Ring parameter of a protected polyhydroxystyrene film before and after deprotection

PROBLEM

The ring parameter r of a polymer film is the mass of carbon atoms that belong to rings, divided by the total mass of the film.

A resist film consists of polyhydroxystyrene in which a number fraction x = 0.40 of the repeat units carries a tert-butoxycarbonyl group on the phenol oxygen. Its initial mass per area is σ₀ = 0.50 g/m². Exposure and baking cleave a fraction f = 0.75 of these groups. Each cleavage restores the phenol OH and releases one CO₂ and one isobutene, C₄H₈. Both products leave the film completely, and nothing else enters or leaves. Chain ends and additives are left out of the mass balance.

Atomic masses, with u the atomic mass unit: H 1.008 u, C 12.011 u, O 15.999 u.

(a) Find the initial ring parameter r₀ and the mass fraction w that complete deprotection would remove.
(b) Find the ring parameter r after the bake, and its change.
(c) Find the mass per area of the film and of its ring carbon after the bake.
(d) At what fraction cleaved does the ring parameter reach 0.50?
(e) Replace the protecting group by 1-phenylethyl, bound to the phenol oxygen as an ether, with the same x and f. Each cleavage now restores the OH and releases one styrene, C₈H₈, which leaves completely. Does r rise or fall?

SOLUTION

Step 1. A formula from two mass balances

Let the film start with mass m₀. Its ring carbon has mass r₀m₀. Let w be the fraction of m₀ that leaves when every group is cleaved, and let q be the mass fraction of ring carbon within that departing material.

Pause and predict: when a fraction f of the groups is cleaved, what happens to the numerator and to the denominator of r?

The film loses the mass f w m₀, of which f w q m₀ is ring carbon. Therefore

r = (r₀m₀ − f w q m₀) / (m₀ − f w m₀) = (r₀ − f w q) / (1 − f w).

Subtracting r₀ gives the change:

Δr = r − r₀ = f w (r₀ − q) / (1 − f w).

For 0 < f ≤ 1 and 0 < w < 1 the factor f w/(1 − f w) is positive. The sign of Δr is then the sign of r₀ − q: deprotection raises the ring parameter if and only if q < r₀.

Step 2. What leaves, atom by atom (part a)

Pause and predict: the tert-butoxycarbonyl group is C₅H₉O₂. Do all nine of its hydrogen atoms leave the film?

They do not. CO₂ and C₄H₈ together make C₅H₈O₂, so one hydrogen stays behind on the phenol oxygen. The mass lost per cleavage is

L = 5 × 12.011 u + 8 × 1.008 u + 2 × 15.999 u = 100.12 u.

The unprotected repeat unit is C₈H₈O, with mass

M = 8 × 12.011 u + 8 × 1.008 u + 15.999 u = 120.15 u.

A protected unit has mass M + L, so the mean mass per repeat unit is

M + xL = 120.15 u + 0.40 × 100.12 u = 160.20 u.

Every unit, protected or not, has one benzene ring with six carbons, of mass 6 × 12.011 u = 72.066 u. Hence

r₀ = 72.066 u / 160.20 u = 0.4499,
w = xL/(M + xL) = 40.047 u / 160.20 u = 0.2500.

Step 3. The ring parameter after the bake (part b)

Pause and predict: what is q here, and which way will r move?

Neither CO₂ nor isobutene contains a ring, so q = 0. Since 0 < r₀, the ring parameter must rise. The formula becomes r = r₀/(1 − f w), and

r = 0.4499 / (1 − 0.75 × 0.2500) = 0.5537,
Δr = 0.104.

Both numbers are dimensionless, being ratios of masses.

Check by counting atoms. Take 100 repeat units. At the start 40 are protected; 30 of these are cleaved, which leaves 10 protected units of 220.27 u and 90 free units of 120.15 u. Their total mass is 13016 u, and their ring carbon has mass 7206.6 u. The quotient is 0.5537, in agreement with the formula.

Step 4. The masses behind the ratio (part c)

Pause and predict: has the film gained any ring carbon?

It has not. The film's mass per area falls to

σ = σ₀(1 − f w) = 0.50 g/m² × (1 − 0.75 × 0.2500) = 0.4063 g/m²,

while its ring carbon keeps the value

r₀σ₀ = 0.4499 × 0.50 g/m² = 0.2249 g/m².

The rise in r comes entirely from the smaller denominator.

Step 5. Reaching a chosen ring parameter (part d)

Pause and predict: does cleaving the second half of the groups change r by less than, as much as, or more than cleaving the first half?

Differentiate the general formula at fixed r₀, w and q:

dr/df = w (r₀ − q) / (1 − f w)².

For q < r₀ this slope is positive and grows with f, because the denominator shrinks. The second half therefore contributes more. Here the first half raises r by 0.0643 and the second half by 0.0857.

To find the fraction f* at which r equals a target r*, set q = 0 and solve r*(1 − f*w) = r₀:

f* = (1 − r₀/r*) / w = (1 − 0.4499/0.50) / 0.2500 = 0.401.

Step 6. A departing group that carries a ring (part e)

Pause and predict: styrene takes a benzene ring with it. Is that enough to conclude that r falls?

It is not enough. The criterion compares q with r₀, and both must be computed for the new polymer. Styrene has mass

L′ = 8 × 12.011 u + 8 × 1.008 u = 104.15 u,

so q′ = 72.066 u / 104.15 u = 0.6919.

The mean repeat unit now has mass M + xL′ = 161.81 u and contains 1 + x rings on average. This gives

r₀′ = (1 + 0.40) × 72.066 u / 161.81 u = 0.6235,
w′ = 41.661 u / 161.81 u = 0.2575.

Now q′ > r₀′: the departing material is richer in ring carbon than the film, so r falls. With f = 0.75,

r′ = (0.6235 − 0.75 × 0.2575 × 0.6919) / (1 − 0.75 × 0.2575) = 0.6071,

a decrease of 0.0164.

The two curves meet at f = 1, where both films have become plain polyhydroxystyrene with r = 0.600. Plotted is the ring parameter against the fraction cleaved for the two protecting groups, with x = 0.40 held fixed. With tert-butoxycarbonyl it rises ever more steeply and crosses the target r* = 0.50 at f* = 0.401, while with 1-phenylethyl it falls.

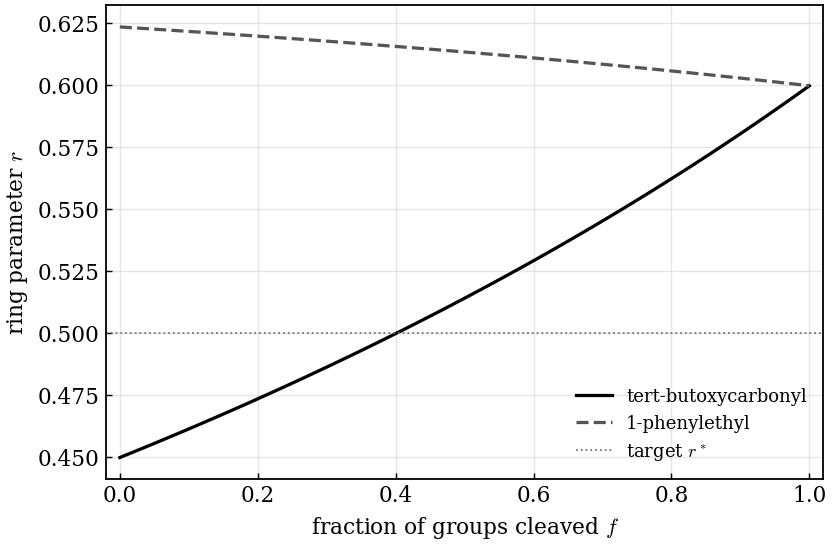

ANSWERS

(a) r₀ = 0.450 and w = 0.250.
(b) r = 0.554, a rise of 0.104.
(c) The film has 0.406 g/m², of which 0.225 g/m² is ring carbon.
(d) The target is reached at f* = 0.401.
(e) The ring parameter falls, from 0.624 to 0.607.